# Trapped holes at the interface: what if the sheet has a thickness?

A gate oxide of thickness $t_\mathrm{ox}$ receives an ionizing dose $D$ under positive gate bias. Holes that escape recombination drift to the semiconductor, and a fraction $f$ of them is trapped there. The threshold voltage then shifts by

$$\Delta V_0=-\frac{q\,g f D\,t_\mathrm{ox}^2}{\varepsilon_\mathrm{ox}} .$$

Here $q>0$ is the elementary charge, $g$ is the number of escaped holes per oxide volume and per dose, and $\varepsilon_\mathrm{ox}$ is the oxide permittivity. This guide examines one assumption in that formula: all trapped holes sit exactly at the semiconductor interface.

**Premises kept throughout.** Generation is uniform. The oxide field drives holes toward the semiconductor everywhere. Electrons leave the oxide, and trapped holes stay where they are caught. The filled traps are few enough that the capture probability does not change with dose. The shift counts oxide charge alone, with interface-state charge and work functions unchanged.

## Step 1. Find where the assumption enters

Measure $x$ from the gate toward the semiconductor. Place a sheet of positive charge $\sigma$ per area at $x$.

**Predict:** at threshold, on which side of the sheet does the field change?

At threshold the semiconductor has a prescribed surface potential and charge, so the field between sheet and semiconductor is unchanged. Gauss's law then requires the field between gate and sheet to change by $-\sigma/\varepsilon_\mathrm{ox}$. This change acts over the length $x$, so the gate voltage at threshold changes by $-\sigma x/\varepsilon_\mathrm{ox}$.

Now add up all trapped holes. Let $u=t_\mathrm{ox}-x$ be the distance from the semiconductor interface, and let $\bar u$ be its mean over the trapped holes. Their number per area is $g f D\,t_\mathrm{ox}$, so

$$\Delta V=-\frac{q\,g f D\,t_\mathrm{ox}}{\varepsilon_\mathrm{ox}}\,(t_\mathrm{ox}-\bar u)
=\Delta V_0\left(1-\frac{\bar u}{t_\mathrm{ox}}\right).$$

One factor $t_\mathrm{ox}$ counts the holes; the other is their lever arm from the gate. The interface assumption is $\bar u=0$, and it enters through the lever arm.

**Predict:** what shift results if the same fraction $f$ is trapped uniformly, where the holes were created?

Uniform trapping has $\bar u=t_\mathrm{ox}/2$, which gives $\Delta V_0/2$. The two cases share the same trapped charge and differ in its position.

## Step 2. Give the trapping region a thickness

Replace the sheet by a layer $0<u<w$ next to the semiconductor, with $w<t_\mathrm{ox}$. Inside the layer, a moving hole has a constant capture probability $\kappa$ per unit length. Outside it, no hole is trapped.

A hole entering from the gate side reaches distance $u$ with probability $e^{-\kappa(w-u)}$. Its total capture probability is

$$P=1-e^{-\kappa w}.$$

**Predict:** is the mean trapping distance of these holes $w/2$, or does it lie nearer one edge?

The holes meet the edge at $u=w$ first, and the flux falls as they proceed. The captured holes therefore lie, on average, nearer the entry edge. Their mean distance from the semiconductor is

$$d=\frac1P\int_0^w u\,\kappa e^{-\kappa(w-u)}\,du=\frac{w}{P}-\frac1\kappa .$$

Since $\kappa w=-\ln(1-P)$, this becomes

$$\frac dw=\frac1P+\frac1{\ln(1-P)} .$$

Check the two limits. For $P\to0$ the ratio tends to $1/2$, because weak capture hardly depletes the flux. For $P\to1$ it tends to 1, because every hole is caught at the entry edge.

The mean trapping distance moves smoothly from the middle of the layer to its entry edge as capture strengthens, with most of the rise between $\kappa w=1$ and $\kappa w=10$. The curve shows $d/w$ for holes entering from the gate side, plotted against $\kappa w$, the only parameter on which this ratio depends.

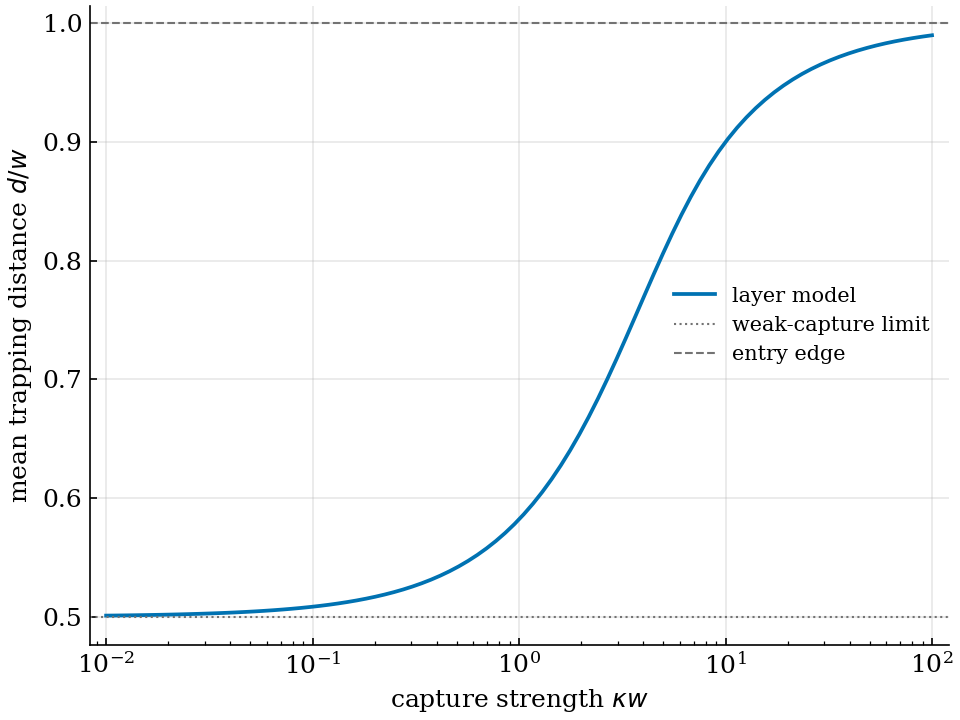

## Step 3. Extract the first correction

Some holes are created inside the layer itself.

**Predict:** do they alter the correction at first order in $w/t_\mathrm{ox}$ when the total trapped fraction $f$ is held fixed?

They make up a fraction $w/t_\mathrm{ox}$ of all created holes, and their trapping distances are at most $w$. Their effect on $\bar u$ is therefore of order $w^2/t_\mathrm{ox}$ at fixed $f$. For the same reason, $P$ and $f$ differ by a term of order $w/t_\mathrm{ox}$, so $P$ may be replaced by $f$ in the leading term of $\bar u$. For fixed $0<f<1$,

$$\boxed{\;\Delta V=\Delta V_0\left\{1-\frac{w}{t_\mathrm{ox}}\left[\frac1f+\frac1{\ln(1-f)}\right]+O\!\left(\frac{w^2}{t_\mathrm{ox}^2}\right)\right\}\;}$$

The correction reduces the magnitude of the negative shift: the same charge has a shorter lever arm.

## Step 4. Put in a power-MOSFET gate oxide

Take a model gate oxide of 100 nm on a silicon power MOSFET and a dose of 100 Gy, where 1 Gy = 1 J/kg. The remaining model parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| relative oxide permittivity | 3.9 |
| escaped holes $g$, in cm⁻³ Gy⁻¹ | 4 × 10¹⁴ |
| trapped fraction $f$ | 0.5 |
| trapping-layer thickness $w$, in nm | 5 |

The interface formula gives $\Delta V_0=$ −0.928 V.

**Predict:** estimate the correction before using the logarithm. Weak capture would put the mean distance at $w/2$, and hence the relative reduction at $w/(2t_\mathrm{ox})$, which is 2.50 %.

With the assumed $f$, the first-order reduction is 2.79 %. It moves the threshold shift by +25.9 mV, to −0.902 V.

The fraction matters through the position of the captured holes. With the same layer and oxide thickness, two further assumed fractions give:

| $f$ | $d/w$ | Reduction of the shift magnitude, in % |
|---:|---:|---:|
| 0.1 | 0.509 | 2.54 |
| 0.5 | 0.557 | 2.79 |
| 0.9 | 0.677 | 3.38 |

Each row compares the layer with an interface sheet that holds the same trapped charge.

## Step 5. Test the truncation

The layer model can also be evaluated without expanding in $w/t_\mathrm{ox}$. A hole created inside the layer at distance $u$ is captured with probability $1-e^{-\kappa u}$. Integrating over the layer gives

$$\int_0^w(1-e^{-\kappa u})\,du=w-\frac P\kappa=Pd .$$

The holes created outside contribute $P(t_\mathrm{ox}-w)$. Dividing the sum by $t_\mathrm{ox}$ yields the total trapped fraction:

$$f=P\left(1-\frac{w-d}{t_\mathrm{ox}}\right).$$

For the mean position, a hole created at $u_0$ inside the layer contributes

$$\int_0^{u_0}u\,\kappa e^{-\kappa(u_0-u)}\,du=u_0-\frac{1-e^{-\kappa u_0}}{\kappa}.$$

Integrating this over $0<u_0<w$ gives $w^2/2-Pd/\kappa$. Together with the holes from outside,

$$\bar u=\frac{(t_\mathrm{ox}-w)Pd+w^2/2-Pd/\kappa}{f\,t_\mathrm{ox}} .$$

**Predict:** for the assumed $f$, must $P$ be larger or smaller than $f$?

It must be larger. Holes created inside the layer cross only part of it, so they are captured less often than holes from outside. Solving the equation for $f$ numerically gives $\kappa w=$ 0.716 and $P=$ 0.511. The reduction $\bar u/t_\mathrm{ox}$ is then 2.77 %, to be set beside the first-order value of 2.79 %.

## Step 6. Ask what happens to the square law

So far $f$ was held fixed. Now compare oxides of different thickness that have the same trapping layer: $w$ and $\kappa$ are fixed, as are $g$ and $D$. Then $P$ and $d$ are fixed, but $f$ varies with $t_\mathrm{ox}$.

**Predict:** will the correction to the thickness law depend on how strongly the layer captures holes?

Insert the expression for $f$ into the shift from Step 1, with $\bar u=d$ at leading order:

$$\Delta V=-\frac{q\,g P D\,t_\mathrm{ox}^2}{\varepsilon_\mathrm{ox}}
\left(1-\frac{w-d}{t_\mathrm{ox}}\right)\left(1-\frac d{t_\mathrm{ox}}\right)+\cdots$$

The terms in $d$ cancel at first order:

$$\Delta V=-\frac{q\,g P D}{\varepsilon_\mathrm{ox}}\,t_\mathrm{ox}^2\left[1-\frac w{t_\mathrm{ox}}+O\!\left(\frac{w^2}{t_\mathrm{ox}^2}\right)\right].$$

At this order the relative correction depends on the layer thickness and not on $\kappa$. Its reference is a sheet with capture probability $P$, whereas the reference in Step 3 is a sheet with the same trapped charge. This is why the two coefficients differ.

The local thickness exponent follows by differentiation:

$$\frac{d\ln|\Delta V|}{d\ln t_\mathrm{ox}}=2+\frac w{t_\mathrm{ox}}+O\!\left(\frac{w^2}{t_\mathrm{ox}^2}\right).$$

For the model oxide, the first-order exponent is 2.05. A finite layer lowers the shift by a larger fraction in a thinner oxide, so the dependence on thickness is steeper than a square.

## Try it yourself

A second oxide is 50 nm thick and has the same trapping layer, generation constant and dose. By what factor is the shift of the 100 nm oxide larger?

**Answer.** The square law gives 4. The first-order layer formula makes the shift proportional to $t_\mathrm{ox}(t_\mathrm{ox}-w)$ and gives 4.22. The layer model without expansion, with the value of $\kappa w$ found in Step 5, gives 4.21.